## Limits and scaling of the far field of a moving test charge

### Premises and dimensional analysis

A point charge $q$ moves with constant velocity $\mathbf v$ through a uniform, unbounded, collisionless plasma without magnetic field. One Maxwellian species screens it: electrons of charge $-e$, mass $m$, density $n$ and temperature $T$. The other charges form a fixed uniform background, and the response is linear. Define

$$v_t=\sqrt{kT/m},\qquad \lambda_D=\sqrt{\epsilon_0kT/(ne^2)},\qquad \omega_p=v_t/\lambda_D .$$

The vector $\mathbf r$ runs from the instantaneous position of the charge to the field point, and $\theta$ is its angle from $\mathbf v$, which lies along $z$. Waves vary as $e^{i(\mathbf k\cdot\mathbf r'-\omega t)}$, with $\mathbf r'$ measured in the plasma frame.

The potential is linear in $q/\epsilon_0$, and the linear Vlasov response contains the plasma parameters through $\lambda_D$ and $v_t$. Two lengths and two speeds leave two ratios besides the angle:

$$\phi=\frac{q}{4\pi\epsilon_0\lambda_D}\,\Phi(x,u,\theta),\qquad x=\frac r{\lambda_D},\qquad u=\frac v{v_t}.$$

Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf v$, and let $s=u\mu$. The steady potential is

$$\phi=\frac q{\epsilon_0}\int\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2\epsilon(\mathbf k,\mathbf k\cdot\mathbf v)},\qquad k^2\epsilon=k^2+\frac{W(s)}{\lambda_D^2},$$

$$W(s)=\int_{-\infty}^{\infty}\frac{w\,e^{-w^2/2}}{\sqrt{2\pi}\,(w-s-i0)}\,dw
=1+i\sqrt{\frac\pi2}\,s\,e^{-s^2/2}\,\mathrm{erfc}\!\left(-\frac{is}{\sqrt2}\right).$$

The term $+i0$ expresses causality. As $k\to0$ at fixed $u$, the transform of the potential tends to $q\lambda_D^2/(\epsilon_0W)$. This depends on the direction of $\mathbf k$ but not on its length. A function of degree zero in $\mathbf k$ transforms to one of degree $-3$ in $\mathbf r$, so the far potential scales as $\lambda_D^2/r^3$.

### Slow charge, large distance

For small $s$,

$$W=1+i\sqrt{\frac\pi2}\,s-s^2+O(s^3),\qquad
\frac1W=1-i\sqrt{\frac\pi2}\,s-\left(\frac\pi2-1\right)s^2+O(s^3).$$

The constant transforms to a delta function at the origin and gives nothing at $r>0$. For the linear term, $1/k$ transforms to $1/(2\pi^2r^2)$ and a factor $k_z$ becomes $-i\partial_z$, so

$$\mu=\frac{k_z}k\;\longrightarrow\;-i\,\partial_z\frac1{2\pi^2r^2}=\frac{i\cos\theta}{\pi^2r^3}.$$

For the quadratic term, $1/k^2$ transforms to $1/(4\pi r)$, so

$$\mu^2=\frac{k_z^2}{k^2}\;\longrightarrow\;-\partial_z^2\frac1{4\pi r}=-\frac{3\cos^2\theta-1}{4\pi r^3}.$$

Multiplying by the coefficients of $1/W$ gives the far field

$$\boxed{\phi\simeq\frac q{4\pi\epsilon_0}\frac{\lambda_D^2}{r^3}\left[2\sqrt{\frac2\pi}\,u\cos\theta+(\pi-2)u^2\,\frac{3\cos^2\theta-1}2+O(u^3)\right]}$$

The first term is the inverse-cube law. For $q>0$ it is positive ahead of the charge and negative behind it. Its relative correction on the forward axis is $(\pi-2)u/(2\sqrt{2/\pi})$.

At $\theta=90^\circ$ the first term vanishes and the second one leads. The zero of the bracket therefore lies slightly forward of the perpendicular plane, at

$$\cos\theta_0\simeq\frac{\pi-2}4\sqrt{\frac\pi2}\,u .$$

### Slow charge, every distance

To first order in $u$, the transform at finite $k$ is

$$\frac1{k^2\epsilon}\simeq\frac1{k^2+\lambda_D^{-2}}-\frac{i\sqrt{\pi/2}\,u\mu\,\lambda_D^{-2}}{(k^2+\lambda_D^{-2})^2}.$$

The average of $\mu e^{i\mathbf k\cdot\mathbf r}$ over the directions of $\mathbf k$ is $i\cos\theta\,j_1(kr)$, where $j_1(y)=\sin y/y^2-\cos y/y$. With $p=k\lambda_D$,

$$\Phi=\frac{e^{-x}}x+\sqrt{\frac2\pi}\,u\cos\theta\,G(x),\qquad
G(x)=\int_0^\infty\frac{p^2j_1(px)}{(1+p^2)^2}\,dp .$$

To evaluate $G$, define

$$S(x)=\int_0^\infty\frac{\sin px}{1+p^2}\,dp=\frac{e^{-x}\mathrm{Ei}(x)-e^x\mathrm{Ei}(-x)}2,$$

$$C(x)=-S'(x)=\frac{e^{-x}\mathrm{Ei}(x)+e^x\mathrm{Ei}(-x)}2 .$$

Replacing $1+p^2$ by $b^2+p^2$ turns the first integral into $S(bx)/b$. The operation $-(1/2b)\,\partial_b$ at $b=1$ then gives

$$\int_0^\infty\frac{\sin px}{(1+p^2)^2}\,dp=\frac{S+xC}2 .$$

Since $p\,j_1(px)=-\partial_x[\sin(px)/(px)]$, dividing this integral by $x$ and applying $-\partial_x$ yields $G$. With $C'=1/x-S$,

$$G(x)=\frac12\left[S\left(1+\frac1{x^2}\right)+\frac{C-1}x\right].$$

**Large $x$.** Repeated integration by parts gives $S\sim1/x+2/x^3+24/x^5$, and differentiation gives $C\sim1/x^2+6/x^4$. Hence

$$G\sim\frac2{x^3}\left(1+\frac8{x^2}\right).$$

The leading part reproduces the inverse-cube law, and the correction raises its magnitude.

**Small $x$.** The series of $\mathrm{Ei}$, with Euler's constant $\gamma$, gives

$$G\simeq\frac x3\left(\frac56-\gamma-\ln x\right),\qquad \frac{e^{-x}}x\simeq\frac1x-1+\frac x2 .$$

The Coulomb potential leads here. For $q>0$ the moving part rises in the direction of $\mathbf v$, so its electric field opposes the motion. The gradient grows as $\ln(1/x)$, which means that the drag on a point charge diverges logarithmically in this linear model.

### Crossover in distance

The distance $x_c$ at which the static and moving parts have equal magnitude on the axis satisfies

$$\frac{e^{-x_c}}{x_c}=\sqrt{\frac2\pi}\,u\,G(x_c).$$

Behind the charge the two parts have opposite signs, so $x_c$ is also the point where the first-order potential changes sign. With the leading form of $G$,

$$x_c\simeq\ln\frac1{2\sqrt{2/\pi}\,u}+2\ln x_c,\qquad \frac{dx_c}{d\ln u}\simeq-\frac{x_c}{x_c-2},$$

on the branch $x_c>2$. The condition $r\gg\lambda_D$ must therefore be read as $r$ well beyond $x_c\lambda_D$, and $x_c$ grows as $u$ falls.

| $u$ | $x_c$ with leading $G$ | $x_c$ with full $G$ |
|---|---|---|
| 0.1 | 5.09 | 4.76 |
| 0.01 | 8.39 | 8.18 |
| 0.001 | 11.3 | 11.2 |

In each row the full function moves the crossover inward, as the positive correction $8/x^2$ requires.

The plot below shows the static part $e^{-x}/x$ and the moving part $\sqrt{2/\pi}\,u\,G(x)$ of $\Phi$ on the forward axis, the latter with the full $G$ for $u$ = 0.1, 0.01 and 0.001. The static part falls below each moving part at the corresponding $x_c$, and this crossing shifts outward from 4.76 to 11.2 as $u$ decreases across the three values.

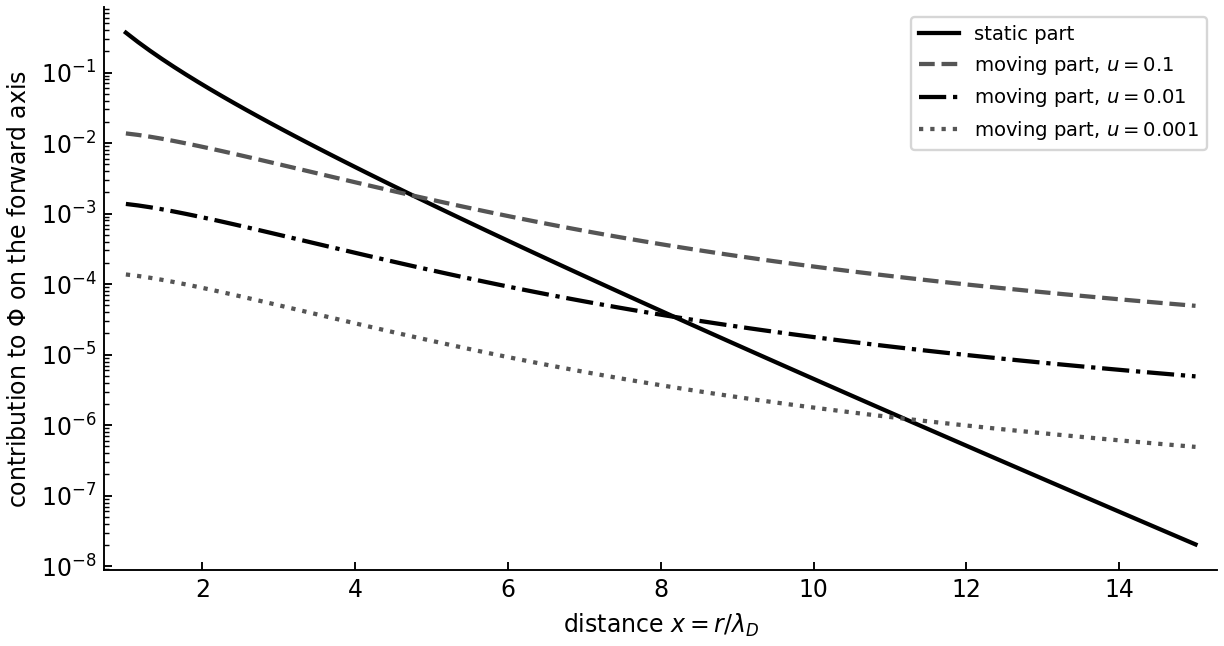

### Crossover in speed

On the forward axis the far amplitude can be written for any $u$. Let $\phi\simeq q\lambda_D^2A(u)/(4\pi\epsilon_0r^3)$ as $r\to\infty$. For $\mu$ in the upper half-plane,

$$\int_0^\infty k^2e^{ikr\mu}\,dk=-\frac{2i}{r^3\mu^3}.$$

The path from $\mu=-1$ to $1$ may be bent into the upper unit semicircle if $W$ has no zero in the upper half-plane. Suppose $W(s)=0$ with $\mathrm{Im}\,s>0$. The imaginary part of the integral for $W$ then requires the mean of $w/|w-s|^2$ over the Maxwellian to vanish. The real part then requires the mean of $w^2/|w-s|^2$ to vanish, which is impossible for a positive integrand. With $\mu=e^{i\alpha}$,

$$A(u)=-\frac2\pi\int_0^\pi\frac{e^{-2i\alpha}}{W(ue^{i\alpha})}\,d\alpha .$$

**Small $u$.** The expansion of $1/W$ returns $A=2\sqrt{2/\pi}\,u+(\pi-2)u^2+O(u^3)$, in agreement with the boxed result at $\theta=0$.

**Large $u$.** On the semicircle $|s|=u$ is large, and $W\sim-1/s^2-3/s^4$. Thus $1/W\sim-s^2+3+O(s^{-2})$. The first term gives

$$A\simeq2u^2,\qquad \phi\simeq\frac{q}{4\pi\epsilon_0}\,\frac{2v^2}{\omega_p^2r^3}.$$

The constant and the even inverse powers of $s$ integrate to zero, so no inverse power of $u$ corrects this amplitude. The temperature has dropped out, and $v/\omega_p$ has replaced $\lambda_D$ as the length.

The leading correction in distance comes from the next term of the small-$k$ expansion, $-k^2\lambda_D^4/W^2\simeq-\lambda_D^4u^4k_z^4/k^2$. It transforms to $-\lambda_D^4u^4\,\partial_z^4(1/4\pi r)$. On the forward axis this multiplies the leading potential by

$$1-\frac{12u^2}{x^2}=1-12\left(\frac v{\omega_pr}\right)^2 .$$

The fast law therefore requires $r\gg v/\omega_p$. The slow and fast amplitudes, $2\sqrt{2/\pi}\,u$ and $2u^2$, meet at $u=\sqrt{2/\pi}$, which is 0.798.

### Cu⁺ at the Bohm speed

Consider a model magnetron plasma in a region without magnetic field, with an assumed electron temperature $kT$ of 3 eV and an assumed density of 10¹⁷ m⁻³. A Cu⁺ ion of mass $M$ = 63.55 amu moves at the Bohm speed $v=\sqrt{kT/M}$. The speed ratio is then

$$u=\sqrt{m/M},$$

independent of temperature and density. The same holds for $x_c$, so the crossover distance $x_c\lambda_D$ scales as $\sqrt{T/n}$.

| Quantity | Value in the model |
|---|---|
| Debye length $\lambda_D$ | 0.0407 mm |
| Bohm speed | 2130 m/s |
| Speed ratio $u$ | 0.00294 |
| Crossover $x_c$ | 9.82 |
| Crossover distance $x_c\lambda_D$ | 0.400 mm |
| Forward tilt of the far-field zero, $90^\circ-\theta_0$ | 0.0602 degrees |

The linear premise can be checked at $r=\lambda_D$. There the ratio of the unscreened potential energy of an electron to $kT$ has magnitude $1/(4\pi n\lambda_D^3)$ = 1.18 × 10⁻⁵, which is small.

At a distance of 0.6 mm straight ahead, $x$ is 14.7. The static Debye part is 9.56 × 10⁻¹³ V and the moving part is 5.41 × 10⁻¹¹ V, larger by a factor of 56.5. At the same distance straight behind, the moving part changes sign and the total is −5.31 × 10⁻¹¹ V.

The scaling with plasma parameters follows from $\lambda_D^2/v_t=\epsilon_0\sqrt{mkT}/(ne^2)$:

$$\phi\simeq\frac{q\,v\sqrt{mkT}\,\cos\theta}{\sqrt2\,\pi^{3/2}\,n e^2r^3}.$$

At fixed speed the far potential grows as $\sqrt T/n$. For a singly charged ion at the Bohm speed it becomes

$$\frac{e\phi}{kT}\simeq\sqrt{\frac mM}\,\frac{\cos\theta}{\sqrt2\,\pi^{3/2}\,nr^3},$$

so at fixed $r$ the potential is proportional to $T/n$ and falls with ion mass as $M^{-1/2}$.